\section*{Inferring the elastic constants of niobium from single-crystal rods}

At a given axial strain, a single-crystal niobium wiring line with free sides carries a stress that depends on how its crystal axes lie relative to the line. This tutorial infers the constants behind that dependence from tensile readings on four single-crystal rods and follows the reading errors into the constants. The readings are made for the exercise and rounded as laboratory data are.

\subsection*{1. Model and conventions}

The crystal is cubic and linearly elastic, and strains are small. Components refer to the cube axes. In Voigt notation the shear strains are engineering strains, $\gamma_{23}=2\varepsilon_{23}$, and tension is positive. A cubic crystal has three independent compliances, $S_{11}$, $S_{12}$ and $S_{44}$.

A rod with unit axis vector $\mathbf n=(n_1,n_2,n_3)$ and free sides carries the uniform stress $\sigma_{ij}=\sigma n_in_j$. Hooke's law gives
\begin{equation}
\varepsilon_{11}=\sigma\left[S_{11}n_1^2+S_{12}(n_2^2+n_3^2)\right],\qquad
\gamma_{23}=\sigma S_{44}n_2n_3,
\end{equation}
and the other components follow by cyclic permutation. The strain along the rod is $\varepsilon=\sum_{ij}n_i\varepsilon_{ij}n_j$. With
\begin{equation}
J=n_1^2n_2^2+n_2^2n_3^2+n_3^2n_1^2
\end{equation}
it becomes
\begin{equation}
\frac{\varepsilon}{\sigma}=S_{11}(n_1^4+n_2^4+n_3^4)+(2S_{12}+S_{44})J .
\end{equation}
Squaring $n_1^2+n_2^2+n_3^2=1$ shows that the sum of fourth powers is $1-2J$. Young's modulus $E=\sigma/\varepsilon$ therefore obeys
\begin{equation}
\frac1{E(\mathbf n)}=S_{11}-2S_0J,\qquad S_0=S_{11}-S_{12}-\tfrac12S_{44}.
\end{equation}

\subsection*{2. Where the extrema lie}

The direction enters through $J$ alone, so the extrema of $E$ follow from the range of $J$. As a sum of squares, $J\ge0$, with equality when two components of $\mathbf n$ vanish. These are the $\langle100\rangle$ directions. For the upper bound, set $x_i=n_i^2$, so that $x_1+x_2+x_3=1$. Then
\begin{equation}
1-3J=\tfrac12\left[(x_1-x_2)^2+(x_2-x_3)^2+(x_3-x_1)^2\right]\ge0 .
\end{equation}
Hence $J\le1/3$, with equality at $x_1=x_2=x_3$, the $\langle111\rangle$ directions.

Since $1/E$ is linear in $J$, the sign of $S_0$ decides the order:
\begin{itemize}
\item $S_0>0$: $\langle111\rangle$ is stiffest and $\langle100\rangle$ is most compliant.
\item $S_0<0$: $\langle100\rangle$ is stiffest and $\langle111\rangle$ is most compliant.
\item $S_0=0$: $E$ is the same in all directions.
\end{itemize}

\subsection*{3. What the readings can determine}

A plot of $y=1/E$ against $J$ is a straight line,
\begin{equation}
y=a+bJ,\qquad a=S_{11},\qquad b=-2S_0 .
\end{equation}
Young's moduli, however many directions are tested, thus yield at most two numbers. They leave $S_{12}$ and $S_{44}$ undetermined individually, because these enter through the sum $S_{12}+S_{44}/2$.

A third kind of reading closes the gap. In a $[100]$ rod under tension the axial strain is $S_{11}\sigma$, and the strain in every transverse direction is $S_{12}\sigma$. The Poisson ratio of this rod is therefore
\begin{equation}
\nu=-\frac{S_{12}}{S_{11}} .
\end{equation}

\subsection*{4. The data}

Each modulus has a relative standard uncertainty $r=1\%$. The Poisson ratio of the $[100]$ rod reads $\nu=0.351$, with standard uncertainty $u_\nu=0.004$. The five reading errors are taken as independent with zero mean. Rod axes are taken as correct at first; Section 8 relaxes this. Compliances are given in TPa$^{-1}$, the reciprocal of $10^3$ GPa.

\begin{center}
\begin{tabular}{lccc}
\hline
Rod axis & $J$ & $E$ (GPa) & $1/E$ (TPa$^{-1}$)\\
\hline
$[100]$ & $0$ & 150.4 & 6.65\\
$[210]$ & $4/25$ & 108.3 & 9.23\\
$[110]$ & $1/4$ & 92.7 & 10.79\\
$[111]$ & $1/3$ & 81.0 & 12.35\\
\hline
\end{tabular}
\end{center}

The end points of the line give a quick estimate:
\begin{equation}
S_0\approx\frac32\left(\frac1{E_{100}}-\frac1{E_{111}}\right)=-8.55\ \text{TPa}^{-1}.
\end{equation}
Its sign already says that $\langle100\rangle$ is the stiff direction. The fit below uses all four rods.

\subsection*{5. Fitting the line}

To first order an error $\delta E$ changes $y$ by $-\delta E/E^2$. The standard uncertainty of $y_i$ is thus $s_i=r\,y_i$. Let $w_i=1/s_i^2$, treated as fixed weights. Least squares minimises
\begin{equation}
\chi^2=\sum_iw_i(y_i-a-bJ_i)^2 .
\end{equation}
Define the sums
\begin{equation}
W_k=\sum_iw_iJ_i^k,\qquad Y_k=\sum_iw_iJ_i^ky_i .
\end{equation}
Setting the derivatives with respect to $a$ and $b$ to zero gives $W_0a+W_1b=Y_0$ and $W_1a+W_2b=Y_1$, with the solution
\begin{equation}
a=\frac{W_2Y_0-W_1Y_1}{D},\qquad b=\frac{W_0Y_1-W_1Y_0}{D},\qquad D=W_0W_2-W_1^2 .
\end{equation}

The determinant can also be written as
\begin{equation}
D=\sum_{i<j}w_iw_j(J_i-J_j)^2 .
\end{equation}
It vanishes when all rods share one value of $J$. For example, $[110]$ and $[112]$ both have $J=1/4$, so a pair of such rods cannot separate $a$ from $b$, even though their axes differ.

For the present data,
\begin{equation}
S_{11}=a=6.62\ \text{TPa}^{-1},\qquad b=16.83\ \text{TPa}^{-1},\qquad
S_0=-\frac b2=-8.42\ \text{TPa}^{-1}.
\end{equation}

\subsection*{6. Errors of the fitted line}

The solution is linear in the data. A change $\delta y_i$ produces $\delta a=\alpha_i\delta y_i$ and $\delta b=\beta_i\delta y_i$, where
\begin{equation}
\alpha_i=\frac{w_i(W_2-W_1J_i)}D,\qquad \beta_i=\frac{w_i(W_0J_i-W_1)}D .
\end{equation}
Independent errors have variances $1/w_i$. Summing $\alpha_i^2/w_i$, $\beta_i^2/w_i$ and $\alpha_i\beta_i/w_i$ gives the variances and the covariance
\begin{equation}
V_a=\frac{W_2}D,\qquad V_b=\frac{W_0}D,\qquad V_{ab}=-\frac{W_1}D .
\end{equation}
The covariance is negative because $W_1>0$: an intercept that comes out too high tends to go with a slope that is too low.

The standard uncertainties are 0.06 TPa$^{-1}$ for $S_{11}$ and
\begin{equation}
u(S_0)=\tfrac12\sqrt{V_b}=0.18\ \text{TPa}^{-1}.
\end{equation}
The fitted $S_0$ lies more than ten standard uncertainties below zero. The reading errors therefore leave the order of the stiff and compliant directions secure within the model. The quick estimate from two rods has the larger uncertainty 0.21 TPa$^{-1}$.

The residuals test whether a straight line describes the data.

\begin{center}
\begin{tabular}{lcc}
\hline
Rod axis & Fitted $E$ (GPa) & $(y_i-a-bJ_i)/s_i$\\
\hline
$[100]$ & 151.0 & $0.39$\\
$[210]$ & 107.3 & $-0.89$\\
$[110]$ & 92.3 & $-0.40$\\
$[111]$ & 81.7 & $0.91$\\
\hline
\end{tabular}
\end{center}

Their squares add up to $\chi^2=1.94$. In data scaled by $s_i$, the fit is an orthogonal projection from four dimensions onto a plane. The residual keeps two dimensions, each with unit variance, so the expected $\chi^2$ is 2. For Gaussian errors its standard deviation is also 2. The result lies within that distance of its expectation, and the data give no reason to reject the line.

How closely do the four rods follow a single straight line in $J$? The plot shows the measured $1/E$ and the weighted fit, with $a=6.62$ TPa$^{-1}$ and $b=16.83$ TPa$^{-1}$ held fixed, over the full range of $J$ from $\langle100\rangle$ to $\langle111\rangle$. All four readings lie close to the line, which rises by a factor of 1.85 from one end to the other.

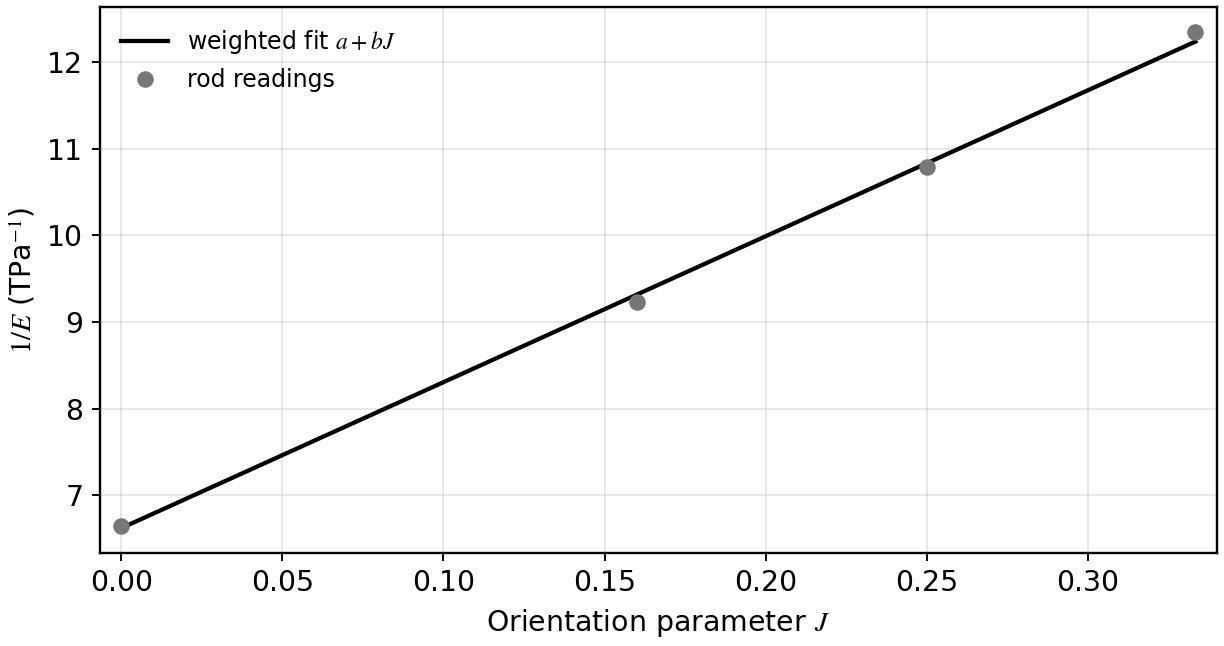

\subsection*{7. From the line to the stiffnesses}

The Poisson reading supplies the missing compliance, and the definition of $S_0$ then yields $S_{44}$:
\begin{equation}
S_{12}=-\nu a,\qquad S_{44}=2(S_{11}-S_{12}-S_0)=2a(1+\nu)+b .
\end{equation}
Inverting the cubic compliance matrix gives
\begin{equation}
C_{11}=\frac{1-\nu}{a(1+\nu)(1-2\nu)},\qquad
C_{12}=\frac{\nu}{a(1+\nu)(1-2\nu)},\qquad
C_{44}=\frac1{2a(1+\nu)+b}.
\end{equation}

\paragraph{Errors of $C_{11}$ and $C_{12}$.} Both constants are proportional to $1/a$, so a relative error of $a$ passes to them with unit weight and opposite sign. Differentiating their logarithms with respect to $\nu$ gives the factors
\begin{equation}
g_{11}=\frac{2\nu(2-\nu)}{(1-\nu^2)(1-2\nu)},\qquad
g_{12}=\frac{1+2\nu^2}{\nu(1+\nu)(1-2\nu)} .
\end{equation}
Since the errors of $a$ and $\nu$ are independent,
\begin{equation}
\left[\frac{u(C_{1k})}{C_{1k}}\right]^2=\frac{V_a}{a^2}+g_{1k}^2u_\nu^2,\qquad k=1,2 .
\end{equation}
Here $g_{11}=4.43$ and $g_{12}=8.82$. The factor $1-2\nu$ in the denominators amplifies the Poisson error. In both constants this error contributes more than the error of $a$, so a better strain-ratio reading improves them more than the same relative reduction of the modulus errors.

\paragraph{Error of $C_{44}$.} The first-order change of $S_{44}$ is $2(1+\nu)\delta a+\delta b+2a\,\delta\nu$. Its variance contains the covariance of the fit:
\begin{equation}
u^2(S_{44})=4(1+\nu)^2V_a+V_b+4(1+\nu)V_{ab}+4a^2u_\nu^2,\qquad
u(C_{44})=C_{44}^2\,u(S_{44}) .
\end{equation}
The result is $u(S_{44})=0.27$ TPa$^{-1}$. Dropping the covariance term would give 0.40 TPa$^{-1}$ and overstate the error.

\paragraph{Result.} The inferred constants are set beside the room-temperature values compiled by D.~N.~Blaschke.

\begin{center}
\begin{tabular}{lccc}
\hline
Constant & Inferred (GPa) & Uncertainty (GPa) & Compiled (GPa)\\
\hline
$C_{11}$ & 243.4 & 4.9 & 246.5\\
$C_{12}$ & 131.6 & 4.8 & 134.5\\
$C_{44}$ & 28.80 & 0.22 & 28.73\\
\hline
\end{tabular}
\end{center}

Each inferred constant agrees with its compiled value within one standard uncertainty. Because the readings are made for the exercise, this agreement is no new evidence about niobium. The compiled constants themselves give $E_{100}=152$ GPa and $E_{111}=81.6$ GPa, so they also make $\langle100\rangle$ the stiffest direction.

\paragraph{Stability.} The compliance matrix has the eigenvalues $a(1-2\nu)$, $a(1+\nu)$ (twice) and $S_{44}$ (three times). All are positive for the inferred values. The elastic energy is then positive for every nonzero strain, as mechanical stability at zero stress requires.

\paragraph{Correlated constants.} The errors of $C_{11}$ and $C_{12}$ must not be combined as if they were independent. Their difference is
\begin{equation}
C_{11}-C_{12}=\frac1{a(1+\nu)},
\end{equation}
in which the factor $1-2\nu$ has cancelled. Its relative variance is $V_a/a^2+u_\nu^2/(1+\nu)^2$, which gives an uncertainty of 1.1 GPa. Adding the two tabulated uncertainties in quadrature would give 6.9 GPa.

\subsection*{8. A rod axis that is slightly off}

Now let the axes carry small angular errors. At $[100]$ and $[111]$ the function $J$ has an extremum, so a small tilt changes it in second order. At $[110]$ the first-order change vanishes too: $J$ is unchanged by $n_3\to-n_3$ and by exchange of $n_1$ and $n_2$, and these symmetries cover both independent tilts.

The $[210]$ rod is different. For an axis $(\cos\varphi,\sin\varphi,0)$,
\begin{equation}
J=\tfrac14\sin^22\varphi,\qquad \frac{dJ}{d\varphi}=\tfrac12\sin4\varphi .
\end{equation}
At $[210]$, where $\tan\varphi=1/2$, the slope is $12/25$. A tilt out of the $(001)$ plane again has no first-order effect, by the symmetry $n_3\to-n_3$.

An in-plane error $\delta\varphi$ shifts $y_2$ by $\delta y_2=(12/25)\,b\,\delta\varphi$, and the influence coefficients carry this into the fit:
\begin{equation}
\delta a=\tfrac{12}{25}\,\alpha_2b\,\delta\varphi,\qquad
\delta b=\tfrac{12}{25}\,\beta_2b\,\delta\varphi .
\end{equation}
For $\delta\varphi=0.01$ rad, $a$ shifts by 0.014 TPa$^{-1}$ and $b$ by 0.042 TPa$^{-1}$. Each shift is below a quarter of the corresponding standard uncertainty from the readings.

\subsection*{9. Using the result for a wiring line}

Consider a released single-crystal niobium line with free sides, patterned in a film whose surface is a $(111)$ plane. Its axis satisfies $n_1+n_2+n_3=0$. Squaring this condition gives $n_1n_2+n_2n_3+n_3n_1=-1/2$. Squaring again gives
\begin{equation}
\tfrac14=J+2n_1n_2n_3(n_1+n_2+n_3)=J .
\end{equation}
Every in-plane line direction therefore has the same Young's modulus, $E=1/(a+b/4)$.

The variance of a predicted compliance follows from the covariances of the fit:
\begin{equation}
V(J)=V_a+2JV_{ab}+J^2V_b=\frac1{W_0}+\frac{W_0}{D}\left(J-\frac{W_1}{W_0}\right)^2 .
\end{equation}
The prediction is most certain at the weighted mean of the measured $J$ values, here 0.125. At $J=1/4$ the modulus is 92.3 GPa with uncertainty 0.5 GPa. In relative terms this is smaller than the uncertainty $r$ of a single rod reading, because the other rods contribute through the line.

At an axial strain of 0.1\%, the line carries a stress of 92.3 MPa. A line along $\langle100\rangle$ with the same strain and free sides carries 151 MPa. The ratio of the two stresses is $1+b/(4a)=1.64$, so the orientation of the crystal enters the stress budget directly through the two fitted numbers $a$ and $b$.